# Inferring the collapse margin from the shape of a solder ball

## Data and premises

Molten Sn–Bi balls under an unmounted package have height $h$ = 279 µm and greatest width $b$ = 302 µm, each with independent standard uncertainty $\sigma$ = 1 µm. During low-temperature reflow, warpage lifts two unwetted sites after first contact by $w$ = 15 µm and 28 µm relative to their joined neighbours, each with independent uncertainty $\sigma_w$ = 2 µm. These readings are made for the exercise. Find the pad radius, the ball size and the sites that separate.

Assume constant solder volume, uniform surface tension $\gamma$, no gravity and no paste volume. Contact lines are pinned on equal circular pads of radius $a$, and the neighbouring joints carry no axial load.

## Step 1: invert the shape

**Predict:** which combination of the readings fixes $a$?

Uniform Laplace pressure makes the free ball a spherical cap, and since $h>b/2$, its sphere has diameter $b$. At distance $z$ from the apex, the section radius obeys $r^2=z(b-z)$. Setting $z=h$, and equating $\int_0^h\pi r^2\,dz$ to $\pi D^3/6$ to define the equivalent diameter $D$, gives

$$a^2=h(b-h),\qquad D^3=h^2(3b-2h)=h^3+3a^2h.$$

Hence $a$ = 80.1 µm and $D$ = 300.3 µm.

## Step 2: find the margin

**Predict:** does wetting the second pad raise or lower the ball?

A spherical zone of sphere radius $R$ is unloaded, because the axial tension $2\pi a\gamma(a/R)$ balances the pressure force $\pi a^2(2\gamma/R)$. For stand-off $H$, integrating $r^2=a^2+H^2/4-z^2$, with $z$ now measured from mid-height, gives

$$D^3=H^3+6a^2H.$$

The root is $H$ = 257.9 µm. An unwetted ball reaches its pad while $H+w\le h$, so the collapse margin is

$$m=h-H,$$

here 21.1 µm.

Both heights solve $x^3+3na^2x=D^3$, with $n$ wetted pads. Substituting $x=D-na^2/D$ leaves a residual $-n^3a^6/D^3$. For $a\ll D$, therefore,

$$m\simeq a^2/D,$$

which gives 21.4 µm.

## Step 3: carry the errors

**Predict:** which has the larger relative uncertainty, $D$ or $m$?

To first order, Step 1 gives

$$2a\,\delta a=(b-2h)\,\delta h+h\,\delta b,\qquad D^2\delta D=2a^2\delta h+h^2\delta b.$$

Adding independent contributions in quadrature yields $\sigma_a$ = 2.4 µm and $\sigma_D$ = 0.87 µm. Because $a$ and $D$ share the same readings, substitute these differentials into

$$(H^2+2a^2)\,\delta H=D^2\delta D-4aH\,\delta a.$$

Then $\delta m=c_h\,\delta h+c_b\,\delta b$, with

$$c_h=1-\frac{2a^2+2H(2h-b)}{H^2+2a^2},\qquad c_b=\frac{h(2H-h)}{H^2+2a^2}.$$

Here $c_h$ = −0.826 and $c_b$ = 0.833, so $\sigma_m=\sigma\sqrt{c_h^2+c_b^2}$ = 1.2 µm. The margin is uncertain by 5.6%, against 0.29% for $D$. An offset common to both readings nearly cancels, since $c_h+c_b$ = 0.007.

## Step 4: judge the sites

**Predict:** which ball leaves its pad?

The clearance $g=w-m$ has uncertainty $\sqrt{\sigma_w^2+\sigma_m^2}$ = 2.3 µm. The first site has $g$ = -6.1 µm and keeps contact by 2.6 standard uncertainties. The second has $g$ = 6.9 µm and separates by 3.0 standard uncertainties.

Step 4 compares each lift with the margin $m$, plotted here against the pad radius $a$ at fixed $D$ = 300.3 µm, together with the approximation $a^2/D$, which overestimates it increasingly for wider pads. A site separates where its lift lies above the exact curve. At the inferred $a$ = 80.1 µm the margin falls between the two lifts, so only the second ball leaves its pad.

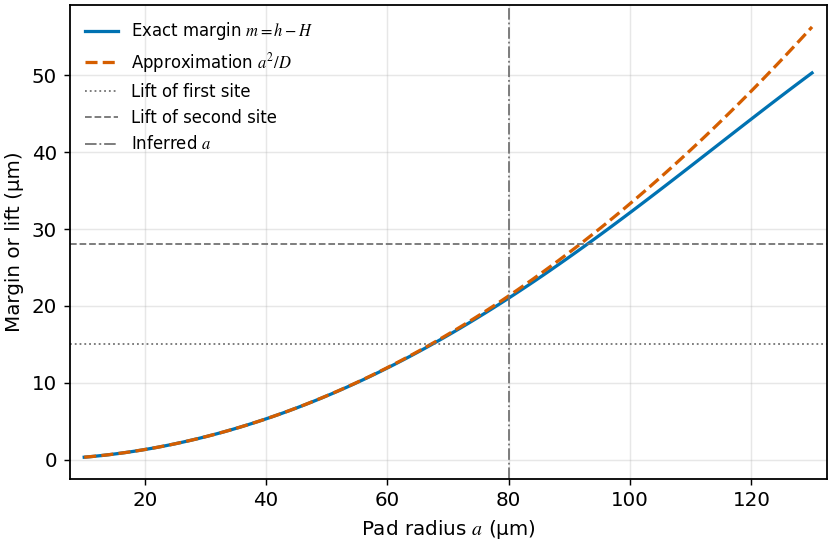

If the separated ball never wets its pad, it leaves a non-wet open. If it later touches solder on the pad without coalescing, it leaves a head-in-pillow joint.